# Folded phonon dispersion and the first gap of a superlattice

**Student:** In the continuum description, silicon carries sound at every frequency, and so does germanium. Why should a stack of the two refuse some of it?

**Lecturer:** Let me fix the premises first. Layers 1 and 2, with thicknesses $d_1$ and $d_2$, alternate without end along $x$. The period is $d=d_1+d_2$. Each layer is a homogeneous, lossless, linear elastic continuum with density $\rho_j$, and the layers are bonded. At normal incidence I take the longitudinal wave: its displacement points along $x$ and depends on $x$ and time alone. For cubic layers with a cube axis along $x$, the stress is then $C_j\,\partial u/\partial x$, where $C_j$ is the elastic constant $C_{11}$ of layer $j$. Define

$$v_j=\sqrt{C_j/\rho_j},\qquad Z_j=\rho_j v_j,\qquad a=\frac{\omega d_1}{v_1},\qquad b=\frac{\omega d_2}{v_2}.$$

Here $v_j$ is the sound speed, $Z_j$ the acoustic impedance, and $a$, $b$ are the phases gained in one crossing of each layer. The displacement is the real part of $U(x)e^{-i\omega t}$ with $\omega>0$, and a Bloch wave obeys $U(x+d)=e^{iqd}U(x)$. The claim is

$$\cos qd=\cos a\cos b-\frac12\left(\frac{Z_1}{Z_2}+\frac{Z_2}{Z_1}\right)\sin a\sin b .\tag{1}$$

If the crossing times are equal, $d_1/v_1=d_2/v_2$, then $a=b$ at every frequency. In that case the first gap, with edges $\omega_-$ and $\omega_+$, has the relative width

$$\frac{\omega_+-\omega_-}{\omega_0}=\frac4\pi\arcsin r,\qquad r=\frac{|Z_1-Z_2|}{Z_1+Z_2},\qquad \omega_0=\frac{\omega_++\omega_-}{2}.\tag{2}$$

**Student:** Where is the folding in that?

**Lecturer:** In the factor $e^{iqd}$. It doesn't change when $q$ grows by $2\pi/d$, so $q$ can be kept in $-\pi<qd\le\pi$. Put $Z_1=Z_2$ in (1): the right side becomes $\cos(a+b)$, hence $qd=\pm(a+b)+2\pi n$ with integer $n$. That is a straight sound line, folded back into the interval. Unequal impedances open a gap at the first fold, $qd=\pi$, when $a=b$.

## First derivation: carrying displacement and stress through a period

**Student:** Then derive it, and don't skip the interfaces.

**Lecturer:** I follow two quantities, $U$ and the stress amplitude $\Sigma=C_jU'$. Bonding makes $U$ continuous. An interface has no mass, so the forces on its two sides must balance, which makes $\Sigma$ continuous. Inside layer $j$, the definition of $\Sigma$ and Newton's law give

$$U'=\Sigma/C_j,\qquad \Sigma'=-\rho_j\omega^2U .$$

Let $k_j=\omega/v_j$, so that $C_jk_j=\omega Z_j$. With values $U_0,\Sigma_0$ at the left face, where $x=0$, the solution is

$$U=U_0\cos k_jx+\frac{\Sigma_0}{\omega Z_j}\sin k_jx,\qquad \Sigma=-\omega Z_jU_0\sin k_jx+\Sigma_0\cos k_jx .$$

At the right face of layer 1 the phase is $a$. The column $(U,\Sigma)$ has therefore been multiplied by

$$M_1=\begin{pmatrix}\cos a&\dfrac{\sin a}{\omega Z_1}\\ -\omega Z_1\sin a&\cos a\end{pmatrix},$$

and $M_2$ follows by replacing $a,Z_1$ with $b,Z_2$. One full period multiplies the column by $M=M_2M_1$.

**Student:** Bloch's condition makes $e^{iqd}$ an eigenvalue of $M$. Why may you use the trace without finding the eigenvectors?

**Lecturer:** Each layer matrix has determinant $\cos^2+\sin^2=1$, so $\det M=1$. The two eigenvalues multiply to one: if one is $e^{iqd}$, the other is $e^{-iqd}$. Their sum is the trace, so $2\cos qd=\operatorname{tr}M$. The diagonal elements of $M_2M_1$ are

$$\cos a\cos b-\frac{Z_1}{Z_2}\sin a\sin b\quad\text{and}\quad \cos a\cos b-\frac{Z_2}{Z_1}\sin a\sin b .$$

Half their sum is (1).

**Student:** And if the right side of (1) leaves the interval from $-1$ to $1$?

**Lecturer:** Then no real $q$ solves it. The eigenvalues are real, with one magnitude above one and the other below. Every nonzero solution grows without bound in at least one direction of the endless stack. That frequency lies in a gap.

Now set $b=a$ and write $S=\frac12(Z_1/Z_2+Z_2/Z_1)$. The right side of (1) becomes

$$F(a)=\cos^2a-S\sin^2a=1-(1+S)\sin^2a,\qquad 1+S=\frac{(Z_1+Z_2)^2}{2Z_1Z_2}.$$

As $a$ rises from zero, $F$ falls from $1$ and reaches $-1$ when

$$\sin^2a=\frac{2}{1+S}=\frac{4Z_1Z_2}{(Z_1+Z_2)^2},\qquad\text{that is}\qquad \cos^2a=r^2 .$$

Between $0$ and $\pi$ this has the solutions

$$a_\pm=\frac\pi2\pm\arcsin r .$$

For unequal impedances, $\sin^2a$ is larger between them than at them, so $F<-1$ there. Below $a_-$ we have $-1<F<1$. This is therefore the first gap. Since $a$ is proportional to $\omega$,

$$\frac{\omega_+-\omega_-}{\omega_0}=\frac{a_+-a_-}{\pi/2}=\frac4\pi\arcsin r .$$

## Second derivation: an action for the interfaces

**Student:** A slip in the layer matrix would pass straight through to the end. Can you get there without propagating anything, and without assuming that stress is continuous?

**Lecturer:** Yes, from Hamilton's principle. Start with real standing motions $u=U(x)\cos\omega t$ and integrate kinetic minus potential energy over one oscillation. Per unit area, the action is $-(\pi/\omega)J$ with

$$J=\frac12\int\left(CU'^2-\rho\omega^2U^2\right)dx .$$

I vary $U$ by $\delta U(x)\cos\omega t$, with $\delta U$ continuous and of bounded extent. The end terms in time contain the velocity, which is zero at $t=0$ and at $t=2\pi/\omega$. So $J$ must be stationary. I do this in two stages: first the layer interiors with their end displacements held fixed, then the end displacements.

Take a layer with phase $a$ and impedance $Z_1$, with end displacements $u$ on the left and $w$ on the right. Stationarity inside requires $C_1U''=-\rho_1\omega^2U$. In the phase coordinate $\varphi=k_1x$, and for $\sin a\ne0$, the solution is

$$U=\frac{u\sin(a-\varphi)+w\sin\varphi}{\sin a}.$$

Integrating $J$ by parts leaves the end terms $\frac12[C_1UU']$, and these give

$$J_1=\frac{\omega Z_1}{2}\left[(u^2+w^2)\cot a-\frac{2uw}{\sin a}\right].$$

The interior has been eliminated, and the layer acts as a coupling between its two faces.

**Student:** With endlessly many layers, your total $J$ may diverge.

**Lecturer:** I never need its total value. Changing one interface displacement changes the two adjacent layers and nothing else. Let $u_n$ and $w_n$ be the displacements at the left and right faces of layer 1 in cell $n$. Layer 2 then joins $w_n$ to $u_{n+1}$. With the abbreviations

$$K_1=\frac{Z_1}{\sin a},\qquad K_2=\frac{Z_2}{\sin b},\qquad G=Z_1\cot a+Z_2\cot b,$$

the derivatives of $J$ with respect to $u_n$ and $w_n$ vanish when

$$Gu_n=K_1w_n+K_2w_{n-1},\qquad Gw_n=K_1u_n+K_2u_{n+1}.$$

These equations are linear with real coefficients, so complex combinations of real solutions solve them too. Insert $u_n=u\,e^{inqd}$ and $w_n=w\,e^{inqd}$:

$$Gu=(K_1+K_2e^{-iqd})\,w,\qquad Gw=(K_1+K_2e^{iqd})\,u .$$

A nonzero solution requires

$$G^2=K_1^2+K_2^2+2K_1K_2\cos qd .\tag{3}$$

**Student:** That doesn't look like (1).

**Lecturer:** Expand $G^2$ and use $\cot^2-1/\sin^2=-1$ for each layer:

$$2Z_1Z_2\cot a\cot b-Z_1^2-Z_2^2=\frac{2Z_1Z_2\cos qd}{\sin a\sin b}.$$

Multiplication by $\sin a\sin b/(2Z_1Z_2)$ gives (1).

**Student:** For the gap you'll now just repeat the earlier algebra?

**Lecturer:** There's no need. At $qd=\pi$ the pair of equations reads $Gu=(K_1-K_2)w$ and $Gw=(K_1-K_2)u$. Its solutions have $w=\pm u$ with $G=\pm(K_1-K_2)$. For $a=b$ and $0<a<\pi$, multiply by $\sin a$:

$$(Z_1+Z_2)\cos a=\pm(Z_1-Z_2).$$

So $\cos a=\pm r$, and both edges appear without solving (1). To see which side is forbidden, return to (3). Here $K_1$ and $K_2$ are positive, so a real $q$ requires $(K_1-K_2)^2\le G^2\le(K_1+K_2)^2$. For $a=b$ this becomes

$$r^2\le\cos^2a\le1 .$$

The upper bound holds by itself. The forbidden interval is $|\cos a|<r$, centred on $a=\pi/2$ with half-width $\arcsin r$. Dividing the full width by the centre gives (2) again.

**Student:** Do the two signs mean anything physically?

**Lecturer:** They are two standing waves. For $w=u$, the displacement is even about the middle of layer 1 and odd about the middle of layer 2. For $w=-u$ the roles are exchanged. If $Z_1<Z_2$, the even-in-layer-1 wave has $\cos a<0$ and forms the upper edge.

## What each route assumes

**Student:** Both routes solve a wave equation inside a layer. How independent are they?

**Lecturer:** They share the physical model: linear lossless continua, bonded interfaces, an endless periodic stack and longitudinal motion at normal incidence. Neither can test those premises. Equation (2) also needs equal crossing times; equation (1) doesn't.

They differ in the following points.

- **The first route** takes Newton's law and adds stress continuity as a condition at each interface. It divides by no sine, so it covers every $\omega>0$.
- **The second route** takes Hamilton's principle and continuity of displacement. Stress balance comes out, because $\partial J/\partial u_n$ is the difference of the stresses on the two sides of that interface. It needs $\sin a\ne0$ and $\sin b\ne0$.

**Student:** What goes wrong when a sine vanishes?

**Lecturer:** A layer with both faces held still then has a vibration of its own, so the end displacements no longer determine the interior. For $a=b$ the first gap lies inside $0<a<\pi$, where this can't happen. It does happen at $a=\pi$, the second fold, and there I use the first route. $F(\pi)=1$, and $F$ is slightly below $1$ on both sides, so the bands touch. With equal phases, the second fold has no gap.

## A silicon/germanium model stack

**Student:** Put numbers in for a period of 10 nm.

**Lecturer:** Layer 1 stands for silicon, layer 2 for germanium. The elastic constants are compiled bulk values, for silicon from Oses 2018 and for germanium from Råsander 2015, with no temperature stated. I use them unchanged in the layers. The densities are assumed round values, so the results belong to this model. Equal crossing times require $d_j=d\,v_j/(v_1+v_2)$.

| Quantity | Layer 1 | Layer 2 |
|---|---|---|
| $C_{11}$ (GPa) | 165.64 | 129 |
| assumed density (kg/m³) | 2300 | 5300 |
| sound speed (km/s) | 8.49 | 4.93 |
| impedance (kg m⁻² s⁻¹) | 1.95 × 10⁷ | 2.61 × 10⁷ |
| thickness (nm) | 6.32 | 3.68 |

These give $r=$ 0.145 and a relative gap width of 18.5 percent. In ordinary frequency $f=\omega/2\pi$, the gap runs from 0.304 THz to 0.367 THz, centred on 0.335 THz.

Setting $b=a$ in (1) gave $\cos qd=F(a)$, and solving this for the frequency yields the two lowest bands of the model stack, plotted here against $qd/\pi$ for equal crossing times and a period of 10 nm. The straight lines show the folded sound line for $Z_1=Z_2$ with the same crossing times. The bands stay close to it at small $qd$ and bend away from it near $qd=\pi$, where the gap opens between the two marked edges.

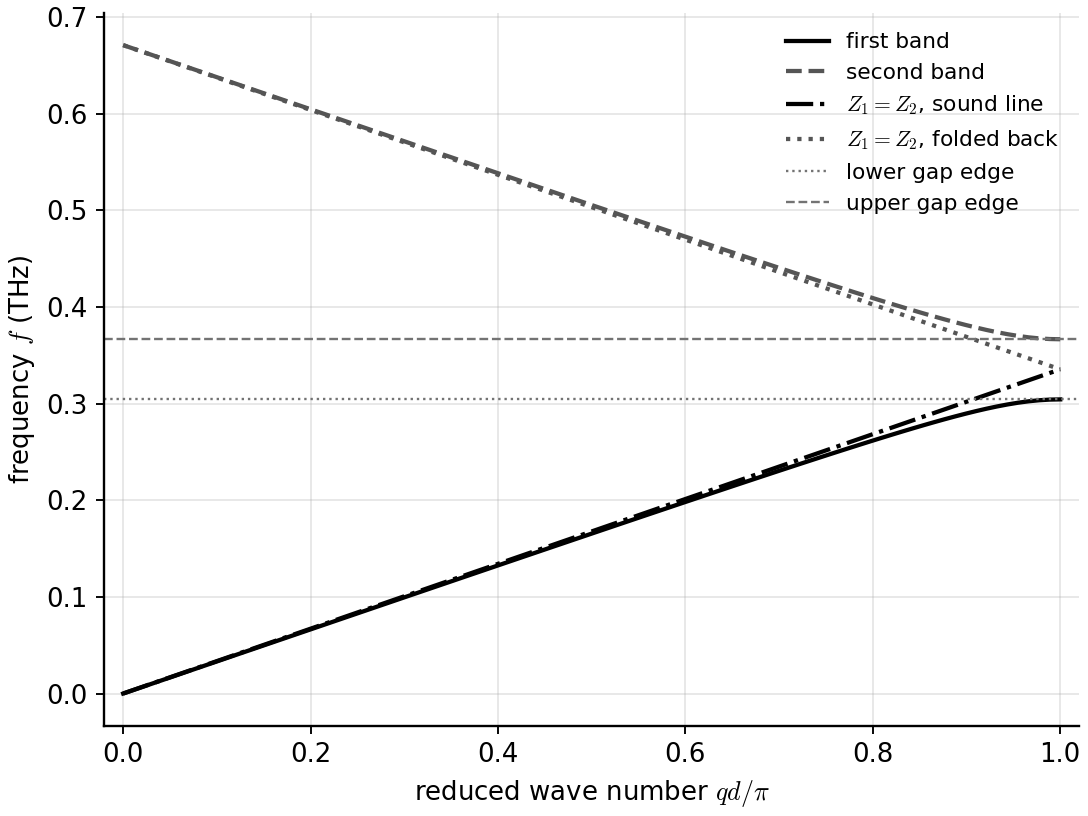

**Student:** I'd rather make both layers equally thick. Does (2) survive?

**Lecturer:** Equation (1) does; (2) has lost its premise. Let $p=(a+b)/2$ and $m=(a-b)/2$. The product formulas for sines and cosines turn (1) into

$$\cos qd=\frac{\cos2p-r^2\cos2m}{1-r^2}.$$

At $qd=\pi$ this gives $\cos^2p=r^2\cos^2m$. With crossing times $t_j=d_j/v_j$, we have $m=\delta p$ and $\delta=(t_1-t_2)/(t_1+t_2)$. The edges therefore obey

$$\cos p=\pm r\cos(\delta p),$$

with the upper sign for the root below $\pi/2$ and the lower sign for the root between $\pi/2$ and $\pi$. For equal thicknesses and the same period, the relative width is 17.0 percent, between 0.285 THz and 0.338 THz. The relative gap is narrower than in the equal-phase stack.

**Student:** And what does a gap do to heat flow?

**Lecturer:** Go back to equal phases and sit at the centre, $a=\pi/2$. There $\cos qd=-S$, so the two eigenvalues of $M$ sum to $-2S$ and multiply to one. They are $-Z_1/Z_2$ and $-Z_2/Z_1$. In this model $Z_1<Z_2$, so a wave entering a half-infinite stack keeps the fraction 0.746 of its amplitude per period. After ten periods, 0.0537 is left.

**Student:** So the stack absorbs the phonon's energy?

**Lecturer:** It can't, because it is lossless. At a fixed frequency, the time-averaged energy flux must be the same at every $x$. For the decaying wave, the flux would also have to shrink by $(Z_1/Z_2)^2$ in each period. Both hold together if the flux is zero, and in no other way. At this frequency, normally incident longitudinal phonons are fully reflected and carry no heat into the half-infinite stack.